# Dose law for stimulated desorption with distributed cross sections

An electron beam strikes a surface that carries adsorbed molecules, and some of the hits release a molecule into the vacuum. If every molecule had the same chance of release, the gas yield would fall exponentially with dose. This guide derives what happens when the chances are spread over a gamma distribution: the yield follows a shifted power law,

$$\eta(D)=\eta_0\,(1+cD)^{-(k+1)} .$$

At each **Predict** prompt, stop and write down an answer before reading on.

## Conventions and premises

The dose $D$ is the number of incident primary electrons per unit area, counted from the start of the bombardment. Its dimension is 1/area. Secondary electrons that leave the surface are not subtracted.

$N(D)$ is the expected number of desorbable molecules per unit area that remain after dose $D$, and $N_0=N(0)$. The yield $\eta(D)$ is the expected number of molecules released per incident electron.

The derivation uses five premises.

1. **Uniform exposure.** Every part of the surface receives the same dose.
2. **Fixed cross sections.** Each molecule has a desorption cross section $\sigma>0$, an area, which keeps its value throughout the bombardment.
3. **One-hit release.** A molecule still present at dose $D$ is released in the next small dose $h$ with probability $\sigma h+o(h)$, whatever its earlier exposure. Here $o(h)/h\to0$ as $h\to0$.
4. **No resupply and no other loss.** Released molecules do not return, none arrive from the gas or the solid, and none leave without the beam.
5. **Gamma distribution.** At $D=0$ the fraction of molecules with cross section between $\sigma$ and $\sigma+d\sigma$ is $g(\sigma)\,d\sigma$, with

$$g(\sigma)=\frac{\sigma^{k-1}e^{-\sigma/c}}{\Gamma(k)\,c^{k}},\qquad k>0,\quad c>0 .$$

The shape $k$ is a pure number. The scale $c$ is an area, so $cD$ is a pure number. The distribution counts molecules: each initially adsorbed molecule has equal weight, whatever its contribution to the gas.

## Step 1: one molecule

Let $S(\sigma,D)$ be the probability that a molecule of cross section $\sigma$ is still adsorbed after dose $D$.

**Predict:** how is $S(\sigma,D+h)$ related to $S(\sigma,D)$?

To survive to $D+h$, the molecule must survive to $D$ and then survive the increment $h$. By premise 3 the two probabilities multiply:

$$S(\sigma,D+h)=S(\sigma,D)\,[1-\sigma h+o(h)] .$$

Subtract $S(\sigma,D)$, divide by $h$ and let $h\to0$:

$$\frac{\partial S}{\partial D}=-\sigma S .$$

To solve this, differentiate the product $S e^{\sigma D}$:

$$\frac{\partial}{\partial D}\left(Se^{\sigma D}\right)=(-\sigma S+\sigma S)e^{\sigma D}=0 .$$

The product is therefore constant in $D$. Since the molecule is present at the start, $S(\sigma,0)=1$, and

$$S(\sigma,D)=e^{-\sigma D}.$$

## Step 2: the whole population

**Predict:** should the next step average the cross section and put the mean into the exponential, or average the exponential itself?

The expected number of survivors is a sum over molecules of their survival probabilities. So the exponential is averaged:

$$N(D)=N_0\int_0^\infty g(\sigma)e^{-\sigma D}\,d\sigma
=\frac{N_0}{\Gamma(k)c^k}\int_0^\infty \sigma^{k-1}e^{-a\sigma}\,d\sigma,
\qquad a=\frac1c+D .$$

Substitute $u=a\sigma$, so that $\sigma=u/a$ and $d\sigma=du/a$. The powers of $a$ combine to $a^{-(k-1)}a^{-1}=a^{-k}$:

$$\int_0^\infty \sigma^{k-1}e^{-a\sigma}\,d\sigma
=a^{-k}\int_0^\infty u^{k-1}e^{-u}\,du
=\Gamma(k)\,a^{-k}.$$

The integral converges because $k>0$ and $a>0$. Since $ca=1+cD$,

$$N(D)=N_0\,(ca)^{-k}=N_0\,(1+cD)^{-k}.$$

At $D=0$ this gives $N_0$, which also confirms that $g$ is normalized.

## Step 3: from coverage to yield

**Predict:** the remaining coverage has exponent $-k$. Will the yield have the same exponent?

During an increment $dD$, the surface receives $dD$ electrons per unit area. By premise 4, every molecule lost from the surface in that increment was released by the beam. The number released per unit area is $-dN$, so

$$\eta(D)=-\frac{dN}{dD}.$$

The chain rule brings down a factor $-k$ from the exponent and a factor $c$ from the bracket:

$$\eta(D)=N_0kc\,(1+cD)^{-k-1}.$$

Setting $D=0$ identifies the initial yield:

$$\eta_0=N_0kc .$$

Hence

$$\boxed{\eta(D)=\eta_0\,(1+cD)^{-(k+1)}}$$

The exponent of the yield is one unit steeper than that of the coverage. The three quantities $\eta_0$, $N_0$ and $kc$ are linked, so choosing any two fixes the third.

## Step 4: where the extra unit comes from

The derivative gives the exponent, and the surviving population explains it.

**Predict:** which molecules remain after a long bombardment, and what does that do to their mean cross section?

The survivors have the density

$$g_D(\sigma)=\frac{g(\sigma)e^{-\sigma D}}{(1+cD)^{-k}}
=\frac{\sigma^{k-1}e^{-\sigma/c_D}}{\Gamma(k)\,c_D^{\,k}},
\qquad c_D=\frac{c}{1+cD}.$$

This is again a gamma distribution. Its shape is still $k$, while its scale has shrunk from $c$ to $c_D$.

The mean of a gamma distribution follows from the integral in Step 2 with $k$ replaced by $k+1$. For the survivors,

$$\langle\sigma\rangle_D
=\frac{\Gamma(k+1)\,c_D^{\,k+1}}{\Gamma(k)\,c_D^{\,k}}
=kc_D=\frac{kc}{1+cD},$$

where $\Gamma(k+1)=k\Gamma(k)$ was used. Molecules with large cross sections leave at a higher rate, and the mean of those left behind falls.

Each remaining molecule contributes its cross section to the yield, so

$$\eta(D)=N(D)\,\langle\sigma\rangle_D
=N_0(1+cD)^{-k}\,\frac{kc}{1+cD}.$$

This reproduces the boxed law by a second route. The loss of molecules supplies $k$ powers of $1+cD$. The falling mean cross section supplies one more.

## Step 5: the late slope

"Slope" here means the slope on a plot of $\ln\eta$ against $\ln D$:

$$m(D)=\frac{d\ln\eta}{d\ln D}=D\,\frac{d\ln\eta}{dD}.$$

**Predict:** is the slope equal to $-(k+1)$ at every dose?

From $\ln\eta=\ln\eta_0-(k+1)\ln(1+cD)$,

$$m(D)=-(k+1)\,\frac{cD}{1+cD}.$$

The fraction is zero at $D=0$, equals one half at $D=1/c$, and tends to one as $D\to\infty$. Therefore

$$\lim_{D\to\infty}m(D)=-(k+1).$$

At any finite dose the slope is less steep than this limit. Setting a measured local slope equal to $-(k+1)$ would thus give too small a $k$. If $c$ is known, the formula for $m(D)$ corrects this:

$$k=-m(D)\,\frac{1+cD}{cD}-1 .$$

The choice of axes matters. On a plot of $\ln\eta$ against $D$ itself, the slope is $-(k+1)c/(1+cD)$, which tends to zero.

## Step 6: comparison with a single cross section

Take a second surface with the same $N_0$, on which every molecule has the mean cross section $\bar\sigma=kc$. Step 1 gives its yield as

$$\eta_{\rm s}(D)=N_0\bar\sigma e^{-\bar\sigma D}=\eta_0e^{-kcD}.$$

Both surfaces start at $\eta_0$.

**Predict:** just after the beam is switched on, which yield falls faster?

Write $x=cD$ and compare the logarithms:

$$L(x)=\ln\frac{\eta}{\eta_{\rm s}}=kx-(k+1)\ln(1+x),
\qquad
L'(x)=k-\frac{k+1}{1+x}.$$

At $x=0$ the derivative is $-1$, so the distributed yield falls faster at first. Its molecules with large cross sections are being used up.

The derivative vanishes at $x=1/k$ and is positive beyond it. Since the linear term $kx$ outgrows the logarithm, $L\to+\infty$. The ratio therefore crosses one once after the start, at some $x>1/k$. From there on, the distributed surface has the higher yield, supplied by molecules with small cross sections.

The single-cross-section law must also emerge when the distribution becomes narrow. The second moment of $g$ is $k(k+1)c^2$, so the variance is $k(k+1)c^2-k^2c^2=kc^2$. The standard deviation divided by the mean is $1/\sqrt{k}$. Let $k\to\infty$ while $\bar\sigma=kc$ stays fixed:

$$\left(1+\frac{\bar\sigma D}{k}\right)^{-(k+1)}\longrightarrow e^{-\bar\sigma D}.$$

The power law passes into the exponential, as required.

## Step 7: dose needed for a target yield

**Predict:** what must be undone first to solve $\eta(D_*)=\eta_*$ for the dose, given $0<\eta_*<\eta_0$?

The outer operation is multiplication by $\eta_0$, and the power comes next. Divide by $\eta_0$ and raise both sides to the power $-1/(k+1)$:

$$1+cD_*=\left(\frac{\eta_0}{\eta_*}\right)^{1/(k+1)} .$$

Subtract one and divide by $c$:

$$D_*=\frac1c\left[\left(\frac{\eta_0}{\eta_*}\right)^{1/(k+1)}-1\right].$$

For a constant incident current density $j$, taken as a positive magnitude, the dose after time $t$ is $D=jt/e$, where $e$ is the elementary charge. The corresponding time is $t_*=eD_*/j$.

## Numerical illustration: electrons on oxidized copper

Consider a model of an oxidized copper surface struck by 500 eV electrons. The energy does not appear explicitly in the dose law; it belongs to the conditions for which the cross sections are chosen. The model has these assumed parameters:

- initial density of desorbable molecules $N_0$ = 10¹⁵ cm⁻²
- shape $k$ = 0.5
- scale $c$ = 2 × 10⁻¹⁶ cm²

The initial yield is $\eta_0=N_0kc$ = 0.100 molecules per electron.

The incident current density is 0.1 A/m² and the bombardment lasts 3600 s. The dose is then $D=jt/e$ = 2.25 × 10¹⁷ cm⁻², which gives $cD$ = 44.9.

**Predict:** has the slope reached its limit, and is the yield above or below that of a surface with the single cross section $kc$?

| Quantity after the bombardment | Formula | Value |
|---|---|---|
| Fraction of molecules remaining | $(1+cD)^{-k}$ | 0.148 |
| Yield, molecules per electron | $\eta_0(1+cD)^{-(k+1)}$ | 3.21 × 10⁻⁴ |
| Local slope | $-(k+1)cD/(1+cD)$ | −1.467 |
| Limiting slope | $-(k+1)$ | −1.500 |
| Yield for single cross section $kc$ | $\eta_0e^{-kcD}$ | 1.74 × 10⁻¹¹ |

The local slope is still less steep than its limit. The distributed yield lies above the single-cross-section yield, so this dose is beyond the crossing found in Step 6.

The two yield curves cross at a dose of 2.9 × 10¹⁶ cm⁻², with the distributed yield lower before the crossing and higher after it. They show $\eta(D)$ and $\eta_{\rm s}(D)$ on logarithmic axes for the model's fixed values $N_0$ = 10¹⁵ cm⁻², $k$ = 0.5 and $c$ = 2 × 10⁻¹⁶ cm². The plotted doses end below that of the table, where the single-cross-section yield has fallen much further.

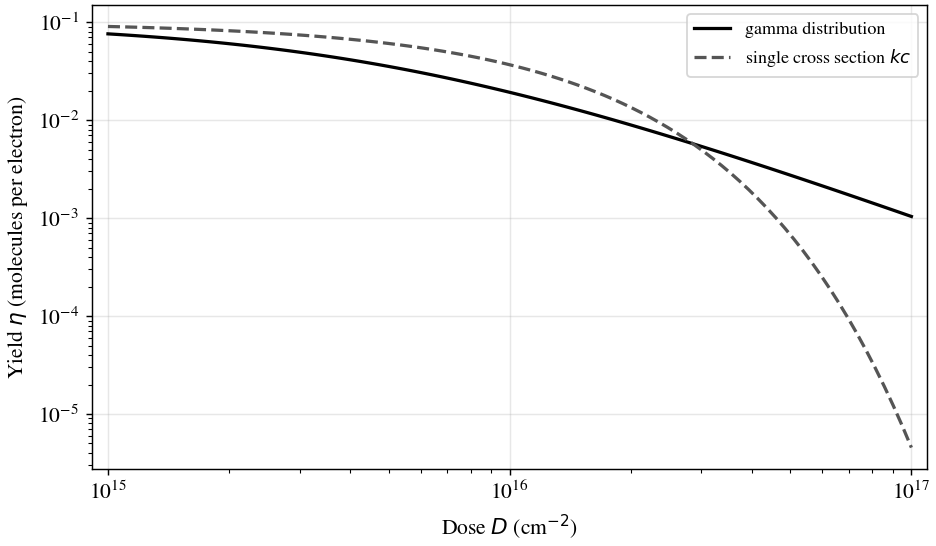

Now set a target yield of 10⁻⁴ molecules per electron. Step 7 gives $D_*$ = 4.95 × 10¹⁷ cm⁻², reached after a total time $t_*$ = 7930 s at the same current density. These values belong to the model with its assumed $N_0$, $k$ and $c$.